# Self-phase modulation in a silicon wire: from chirp to spectral fringes

A pulse that changes the refractive index also changes its own phase. The problems below turn that phase into a frequency sweep, then into a count of spectral peaks, and then apply both to a silicon wire at a wavelength of 2200 nm. At each **Predict** line, cover what follows and commit to an answer.

**Conventions.** The field is the real part of a quantity proportional to $A(z,T)\,e^{i(\beta_0 z-\omega_0 t)}$, where $|A|^2$ is the power and $T=t-z/v_g$ is time in the frame of the pulse. Negative $T$ is the leading edge. The power loss coefficient is $\alpha$, and the Kerr coefficient $\gamma>0$ is the phase gained per unit length and unit power.

**Premises.** Dispersion is absent, the Kerr response is instantaneous, and two-photon absorption is absent. The envelope then obeys

$$\frac{\partial A}{\partial z}=i\gamma|A|^2A-\frac{\alpha}{2}A .$$

## Problem 1. The phase collected along a lossy wire

Find $A(L,T)$ after a length $L$.

**Predict.** Which changes the power profile: the Kerr term, the loss term, or both?

### Solution

Write $A=\sqrt{P}\,e^{i\theta}$, insert it, and divide by $e^{i\theta}$. The real and imaginary parts give

$$\frac{\partial P}{\partial z}=-\alpha P,\qquad \frac{\partial\theta}{\partial z}=\gamma P .$$

The loss term alone changes the power, so $P(z,T)=|A(0,T)|^2e^{-\alpha z}$. The Kerr term feeds the phase, and integration gives

$$\phi(T)=\gamma|A(0,T)|^2\int_0^L e^{-\alpha z}\,dz=\gamma|A(0,T)|^2L_{\rm eff},\qquad L_{\rm eff}=\frac{1-e^{-\alpha L}}{\alpha}.$$

Therefore

$$A(L,T)=A(0,T)\,e^{-\alpha L/2}\,e^{i\phi(T)} .$$

For $\alpha\to0$ the effective length becomes $L$. For $L\to\infty$ it tends to $1/\alpha$, so loss caps the phase.

## Problem 2. From phase to chirp

The input is an unchirped Gaussian, $A(0,T)=\sqrt{P_0}\,e^{-T^2/(2T_0^2)}$. Find the instantaneous frequency shift $\delta\omega(T)$ at the output.

**Predict.** Is the leading edge shifted to lower or to higher frequency?

### Solution

The power is $P_0e^{-T^2/T_0^2}$, so

$$\phi(T)=\phi_{\max}e^{-T^2/T_0^2},\qquad \phi_{\max}=\gamma P_0L_{\rm eff}.$$

The carrier phase runs as $-\omega_0t$. The instantaneous frequency is minus the time derivative of the total phase, which makes the shift

$$\delta\omega(T)=-\frac{\partial\phi}{\partial T}=\frac{2\phi_{\max}T}{T_0^2}\,e^{-T^2/T_0^2}.$$

At the leading edge $T<0$, so the shift is negative. The trailing edge is shifted upwards by the same amount. With the opposite carrier convention, $e^{+i\omega_0t}$, the Kerr phase changes sign too, and the physical shift stays the same.

## Problem 3. The largest shift

Find the largest value of $\delta\omega$ and the time at which it occurs.

**Predict.** Will it occur at the peak of the pulse, on its flank, or far out in its wing?

### Solution

Set $x=T/T_0$, so that $\delta\omega=(2\phi_{\max}/T_0)\,x\,e^{-x^2}$. Its derivative is proportional to $(1-2x^2)e^{-x^2}$ and vanishes at $x=\pm1/\sqrt2$, on the flanks. Inserting the positive root gives

$$\delta\omega_{\max}=\frac{2\phi_{\max}}{T_0}\,\frac{e^{-1/2}}{\sqrt2}=\sqrt{\frac{2}{e}}\;\frac{\phi_{\max}}{T_0}.$$

The numerical factor is 0.858. The shift is an angular frequency; division by $2\pi$ gives the shift in ordinary frequency.

## Problem 4. Two moments with one frequency

Choose a shift $\Delta$ with $0<\Delta<\delta\omega_{\max}$. At which times does the pulse carry it, and with what phase difference do those two parts contribute to the spectrum?

**Predict.** The shift rises from zero at the pulse centre, reaches a maximum, and falls back towards zero. How many times does it pass through $\Delta$?

### Solution

It does so twice: at $T_1=x_1T_0$ before the maximum of $\delta\omega$, and at $T_2=x_2T_0$ after it. Both times satisfy

$$\Delta=\frac{2\phi_{\max}}{T_0}x_1e^{-x_1^2}=\frac{2\phi_{\max}}{T_0}x_2e^{-x_2^2}.$$

To solve this pair, put $u=\ln(x_2/x_1)$. The equality gives $u=x_2^2-x_1^2$, and with $x_2=e^ux_1$,

$$x_1^2=\frac{u}{e^{2u}-1},\qquad x_2^2=\frac{u}{1-e^{-2u}} .$$

Each positive $u$ thus labels one pair of moments.

Apart from a constant factor, the spectral amplitude at $\omega_0+\Delta$ is

$$\tilde A(\Delta)=\int_{-\infty}^{\infty}A(0,T)\,e^{i[\phi(T)+\Delta T]}\,dT .$$

The phase in the exponent is stationary where $\Delta=-\phi'(T)$, which is the condition for $T_1$ and $T_2$. Define the difference of the two stationary phases as

$$\Psi=[\phi(T_1)+\Delta T_1]-[\phi(T_2)+\Delta T_2].$$

Since $\Delta T_j=2\phi_{\max}x_j^2e^{-x_j^2}$ for $j=1,2$,

$$\Psi=\phi_{\max}\left[(1+2x_1^2)e^{-x_1^2}-(1+2x_2^2)e^{-x_2^2}\right].$$

**Predict.** What is $\Psi$ at the outer edge of the spectrum, and what does it approach at the centre?

At the edge the two moments merge, and $\Psi=0$. As $\Delta\to0$ from above, $x_1\to0$ and $x_2\to\infty$, so $\Psi\to\phi_{\max}$. In between, differentiation gives

$$\frac{d\Psi}{d\Delta}=T_1-T_2<0,$$

because the terms from the motion of $T_1$ and $T_2$ vanish at stationary phase. Hence $\Psi$ climbs steadily from 0 at the edge to $\phi_{\max}$ at the centre.

## Problem 5. Counting the fringes

Use the method of stationary phase, with $\phi_{\max}$ large and the two moments well separated, to relate $\phi_{\max}$ to the number $M$ of spectral peaks.

**Predict.** Will the first bright fringe, counted from the edge, sit at $\Psi=0$?

### Solution

A stationary point contributes an amplitude $A(0,T_j)\sqrt{2\pi/|\phi''(T_j)|}$ and an additional phase of $\pi/4$ times the sign of $\phi''(T_j)$. For the Gaussian,

$$\phi''(T)=\frac{\phi_{\max}}{T_0^2}(4x^2-2)e^{-x^2}.$$

This is negative at $T_1$ and positive at $T_2$. The relative phase is therefore $\Psi-\pi/2$. With amplitudes $a_1$ and $a_2$,

$$|\tilde A(\Delta)|^2\simeq a_1^2+a_2^2+2a_1a_2\sin\Psi,\qquad a_j=\sqrt{\frac{2\pi P_0T_0^2}{\phi_{\max}|4x_j^2-2|}} .$$

The first bright fringe lies at $\Psi=\pi/2$, not at zero. Now count by phase alone, treating $a_1$ and $a_2$ as slowly varying. With $k=0,1,2,\dots$:

- bright fringes lie at $\Psi=(2k+\tfrac12)\pi$;
- dark fringes lie at $\Psi=(2k+\tfrac32)\pi$.

The spectrum is even in $\Delta$, because both $A(0,T)$ and $\phi(T)$ are even in $T$. Each fringe at positive $\Delta$ therefore has a twin at negative $\Delta$.

**Predict.** As $\phi_{\max}$ grows, where do new fringes enter the spectrum?

They enter at the centre, where $\Psi$ has its largest value. There are two cases:

- If $\phi_{\max}$ lies between $(2k+\tfrac12)\pi$ and $(2k+\tfrac32)\pi$, then $\sin\Psi$ falls towards the centre. The centre is a dip with $k+1$ peaks on each side, so $M=2k+2$.
- If $\phi_{\max}$ lies between $(2k+\tfrac32)\pi$ and $(2k+\tfrac52)\pi$, then $\sin\Psi$ rises towards the centre. The centre is itself a peak, with $k+1$ more on each side, so $M=2k+3$.

Both cases are contained in

$$\left(M-\tfrac32\right)\pi<\phi_{\max}<\left(M-\tfrac12\right)\pi .$$

At the upper end of this range $\sin\Psi$ reaches $+1$ at the centre for odd $M$ and $-1$ for even $M$. The $M$-peak pattern is then fully developed, which gives the rule

$$\phi_{\max}\simeq\left(M-\tfrac12\right)\pi .$$

The sign $\simeq$ records the two approximations made: stationary phase and counting by phase alone.

## Problem 6. The silicon wire and the two-photon edge

The compiled fundamental gap of silicon is 1.12 eV at 300 K (Wing 2021). Compare it with the energy of two photons at 2200 nm. Then find $\gamma$ for a model wire with an assumed Kerr index $n_2=$ 10⁻¹⁷ m²/W and an assumed effective area $A_{\rm eff}=$ 3 × 10⁻¹³ m².

**Predict.** Does the photon pair fall below the gap, or slightly above it?

### Solution

The pair carries

$$2\hbar\omega_0=\frac{2hc}{\lambda},$$

which is 1.127 eV. This exceeds the gap by 7.1 meV. The wavelength at which the pair energy equals the gap is $2hc/E_g$, or 2214 nm. The operating wavelength lies just on the short side of this edge. With this gap, energy conservation alone does not close two-photon absorption, so its absence is an assumed property of the model wire. At wavelengths beyond the edge, a pair has less energy than the gap.

For the Kerr coefficient, let the index rise by $n_2P/A_{\rm eff}$. The added phase per unit length is $(\omega_0/c)n_2P/A_{\rm eff}$, and therefore

$$\gamma=\frac{2\pi n_2}{\lambda A_{\rm eff}} .$$

For the model wire, $\gamma$ is 95.2 W⁻¹ m⁻¹.

## Problem 7. Four peaks from one centimetre of wire

The wire is 1 cm long, with an assumed loss $\alpha=$ 0.5 cm⁻¹. The Gaussian input has $T_0=$ 1 ps. Find the peak power inside the wire entrance that fully develops $M=4$ peaks, and the largest frequency shift. Then test the prediction against the Fourier integral.

**Predict.** For four peaks, is the centre of the spectrum bright or dark?

### Solution

An even $M$ gives a dark centre. The required phase is $\phi_{\max}=7\pi/2$, or 11.0 rad. The effective length is 0.787 cm, and

$$P_0=\frac{(M-\frac12)\pi}{\gamma L_{\rm eff}}$$

is 14.7 W. The step in power from one fully developed pattern to the next is $\pi/(\gamma L_{\rm eff})$, or 4.19 W.

The largest angular shift is 9.43 rad/ps. Division by $2\pi$ gives 1.50 THz on either side of the carrier.

To locate the fringes, set $\Psi$ equal to $\pi/2$, $3\pi/2$ and $5\pi/2$, solve for $u$, and obtain $\Delta$ from Problem 4. The centre has the limiting value $\Psi=7\pi/2$. The last column below comes from the full Fourier integral, without the stationary-phase approximation. It gives the spectral density relative to the central density of the same output pulse with its Kerr phase removed.

| Predicted feature | $\Psi$ | $\Delta/2\pi$ (THz) | Relative spectral density |
|---|---|---|---|
| Central dip | $7\pi/2$ | 0 | 0.013 |
| Inner peak | $5\pi/2$ | 0.244 | 0.10 |
| Side dip | $3\pi/2$ | 0.576 | 0.011 |
| Outer peak | $\pi/2$ | 1.04 | 0.15 |

**Predict.** How many peaks do these four values guarantee, if you use the symmetry of the spectrum?

The density rises from the central dip to the inner peak, falls to the side dip, rises to the outer peak, and tends to zero at large $\Delta$. The positive side therefore holds at least two maxima, and the mirror side holds two more. The Fourier integral thus confirms at least four peaks, and the fringe count gives four.

Two peaks, the outer one higher, stand on the positive side of the spectrum, plotted here from the full Fourier integral for $\phi_{\max}=7\pi/2$ and $T_0=$ 1 ps. The vertical lines mark the bright fringes predicted by stationary phase, and each lies close to a maximum of the curve.

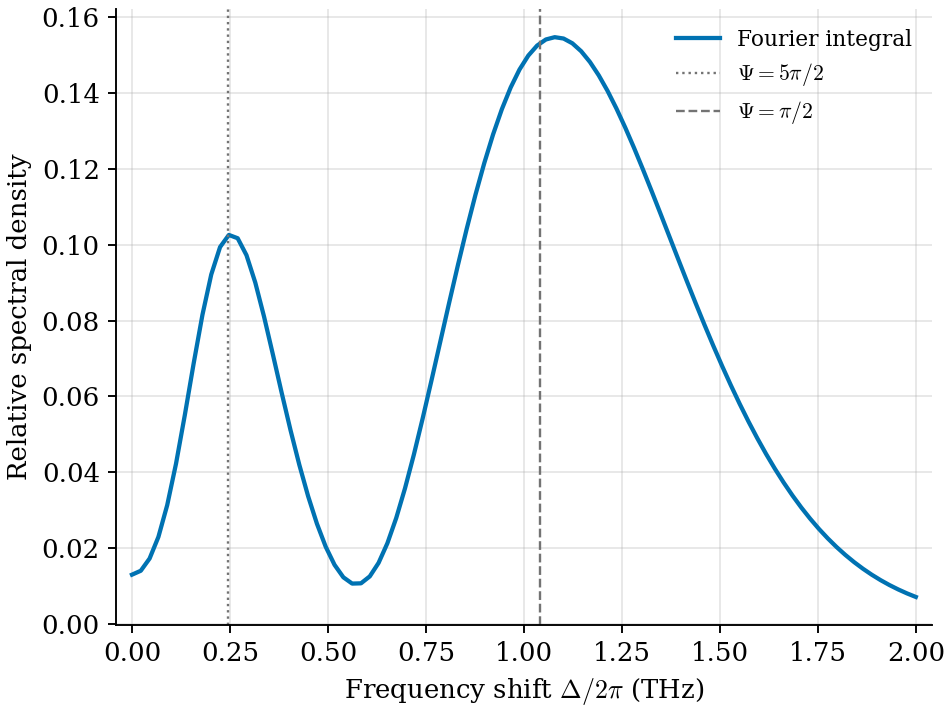

## Problem 8. Can a longer wire add fringes without limit?

Keep the peak power, the loss and the premises of Problem 7, and let the wire grow longer. How many peaks does the fringe count allow?

**Predict.** Does the phase grow in proportion to length, or does it level off?

### Solution

It levels off, because $L_{\rm eff}\to1/\alpha$. The limiting phase is

$$\phi_\infty=\frac{\gamma P_0}{\alpha},$$

or 8.90 times $\pi$. By the inequality of Problem 5, this phase belongs to a spectrum with 10 peaks. A sufficiently long wire reaches that number, and further length adds no more. In this model, additional peaks then require more power, a larger $\gamma$, or a smaller loss.